To find how long a steadily turning sample may be treated as if it stood still, we compared two phases for one crystallite of a model spin-½ nucleus with anisotropic shielding and a proton 2 Å away. The sample turns about the magic axis with period $P=2\times10^{11}\,\hbar/\text{eV}$ (132 µs), and the spin precesses during three windows of length $\tau$ that open at $kP/3$, with $k=0,1,2$. Between windows, the magnetization is stored along the field. The simple formula freezes the precession offset $\Omega$ at its value $\Omega_k$ when window $k$ opens and gives the phase $\Omega_k\tau$, as for a sample that hops between three resting positions. The full phase $\phi_k$ is the time integral of $\Omega$ over the window. Their difference is therefore the signed area between the black curve and a dashed line in Fig. 1a, where a rectangle one axis unit wide and one high is worth $10^{-11}\,\text{eV}\times10^{10}\,\hbar/\text{eV}=0.1$ rad. In the purple window the offset climbs from 3.1 to 4.8 over four time units, so a triangle gives $\tfrac12\times4\times1.7=3.4$ units, or 0.34 rad. The black curve bows above the side of that triangle, and the purple curve in Fig. 1b accordingly ends higher than this estimate. In the orange window the offset falls from 4.9 to about 1.7, and the triangle gives $-0.64$ rad. Here the same upward bow removes area, which leaves the orange end point closer to zero than the estimate.

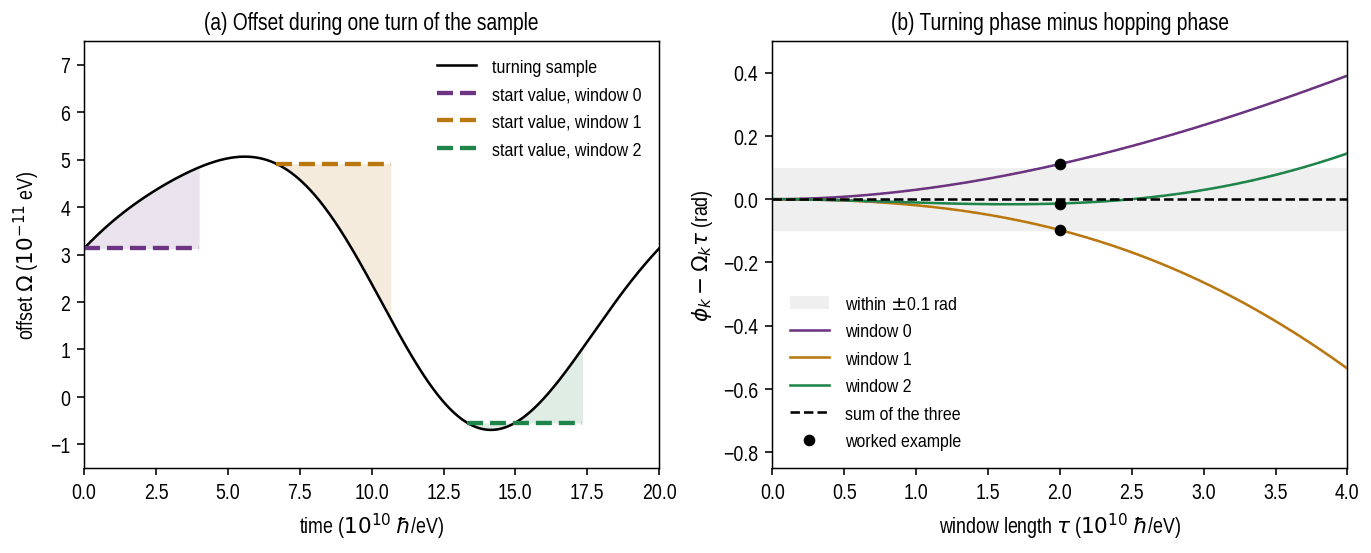

**Figure 1.** Validity of the hopping formula for a turning sample, calculated for one crystallite with the proton held in the state $m_S=+\tfrac12$. **(a)** Precession offset $\Omega$, relative to the unshielded Larmor frequency, during one turn about the magic axis (black). Dashed lines hold $\Omega$ at its value at the opening of each window; the shaded areas, drawn for $\tau=4\times10^{10}\,\hbar/\text{eV}$, are the phase errors made by doing so, positive where the black curve lies above the dashed line. **(b)** Turning phase $\phi_k$ minus hopping phase $\Omega_k\tau$ against window length, for each window and for the sum of the three (black, dashed). The grey band marks a tolerance of $\pm0.1$ rad. Dots mark $\tau=2\times10^{10}\,\hbar/\text{eV}$, during which the sample turns by 36°.

With a tolerance of 0.1 rad, the simple formula serves all three windows up to $\tau\approx1.9\times10^{10}\,\hbar/\text{eV}$ (12.5 µs), or a turn of about 34°. The purple curve sets this limit, and the orange one leaves the grey band soon after. The range is not a fixed angle of rotation. For short windows the error is close to $\tfrac12\dot\Omega_k\tau^2$, where $\dot\Omega_k$, the rate of change of the offset at the opening, is proportional to $1/P$. A rotor four times slower thus allows windows roughly twice as long for this crystallite, but the sample turns through only about half the angle in each. Other crystallites have other slopes and hence other limits. Window 2 stays in the band much longer, for a reason visible in Fig. 1a: it opens shortly before the minimum of $\Omega$, so its error first grows negative and is then repaid. The green curve in Fig. 1b turns back at the window length for which the black curve has just returned to the green dashed line. It reaches zero only later, when the area above that line equals the area below. At that one length the hopping phase is exact for window 2, although the offset has varied throughout.

For the sum of the phases no such tolerance is needed. At equal times after the three openings, the field directions seen from the sample are mutually perpendicular, and the three offsets add to $3\bar\Omega$, where $\bar\Omega=2.5\times10^{-11}$ eV is the isotropic offset. The errors must then cancel at every $\tau$, which can be checked at the right edge of Fig. 1b by adding the purple and green end values and comparing the result with the orange one. The formula $\phi_0+\phi_1+\phi_2=3\bar\Omega\tau$ consequently holds up to $\tau=P/3\approx6.7\times10^{10}\,\hbar/\text{eV}$, where the windows fill the whole turn and leave no time for storage. This is 3.5 times the range found for the separate phases, and it is the same for every crystallite, provided that the rotor speed is steady, the axis is at the magic angle and the proton keeps its state. The distinction matters for the choice of signal. A single stored signal, with amplitude $\cos\phi_0\cos\phi_1$, depends on the separate phases and inherits the shorter range; the combination of four stored signals that yields $e^{i(\phi_0+\phi_1+\phi_2)}$ can use the longer one.